Model run for a crystal face without dislocations: nuclei land at random, at constant rate $I$ per area, and their disc islands spread at edge speed $v$. Time unit $\tau=(Iv^2)^{-1/3}$. I start at a surface point and go back in time to the latest nucleus whose island has reached it, then repeat from that nucleus. How are these events spread over the look-back time $s$?

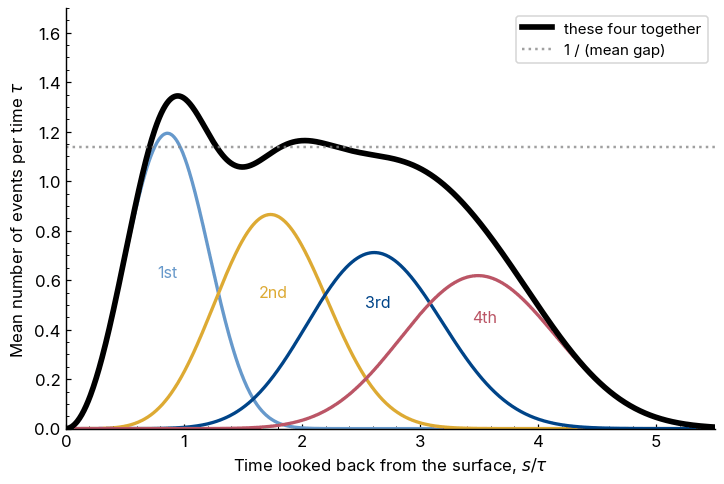

Light blue first. It starts flat because the area in which a nucleus could have reached my point grows as $s^2$, from nothing. It comes down again because most walks have found their first event by then.

Yellow adds a second gap, independent of the first and drawn from the same distribution. Dark blue and red add one more each. The peaks march at an even pace, about $0.88\,\tau$ apart, while they broaden. If independent gaps are adding up, widths should grow as $\sqrt n$ and heights fall as $1/\sqrt n$, so yellow should stand $\sqrt2$ times as high as red. Checked on the axis: it does.

Now black, the sum. It drops below the dotted line twice, once near $1.5\,\tau$ and again for good beyond about $2.3\,\tau$. Same cause?

The second drop could simply be the events I didn't draw. Quick test at $s=3.3\,\tau$, treating the later curves as bells of unit area:

- 5th: peak near $4.4\,\tau$, height $0.62\sqrt{4/5}=0.55$, width $0.40/0.55=0.73$. At $3.3\,\tau$ it gives $0.55\,e^{-(1.1/0.73)^2/2}\approx0.18$.
- 6th: the same recipe, peak near $5.3\,\tau$, gives about $0.02$.

Missing: $0.20$. Measured the distance from black up to the dotted line at that spot: it agrees to within my reading. So the long fall on the right is only the count stopping at four.

That can't rescue the dip at $1.5\,\tau$. Red is still lying on the axis there, and a fifth event would be rarer still. This dip is real: the first events are running out and the second ones haven't reached their peak. Very short gaps are rare, so the walk keeps some rhythm at the start. With memoryless gaps the full sum would sit on the dotted line from $s=0$. Here it has to get there by forgetting, and the $\sqrt n$ broadening does this fast: compare the first black hump with the second, both measured from the line.

So the dotted line is the steady pace of the walk, one event per mean gap. Each event lies on the island of the next one found farther back, so each is worth at least one layer, and the line is a floor for the growth rate. Simulated growth of the same model gives about 1.4 layers per $\tau$. Against the line, that means always stepping to the latest nucleus catches roughly four layers in five. The rest belong to longer chains, which sometimes pass over the latest nucleus to reach a richer stack.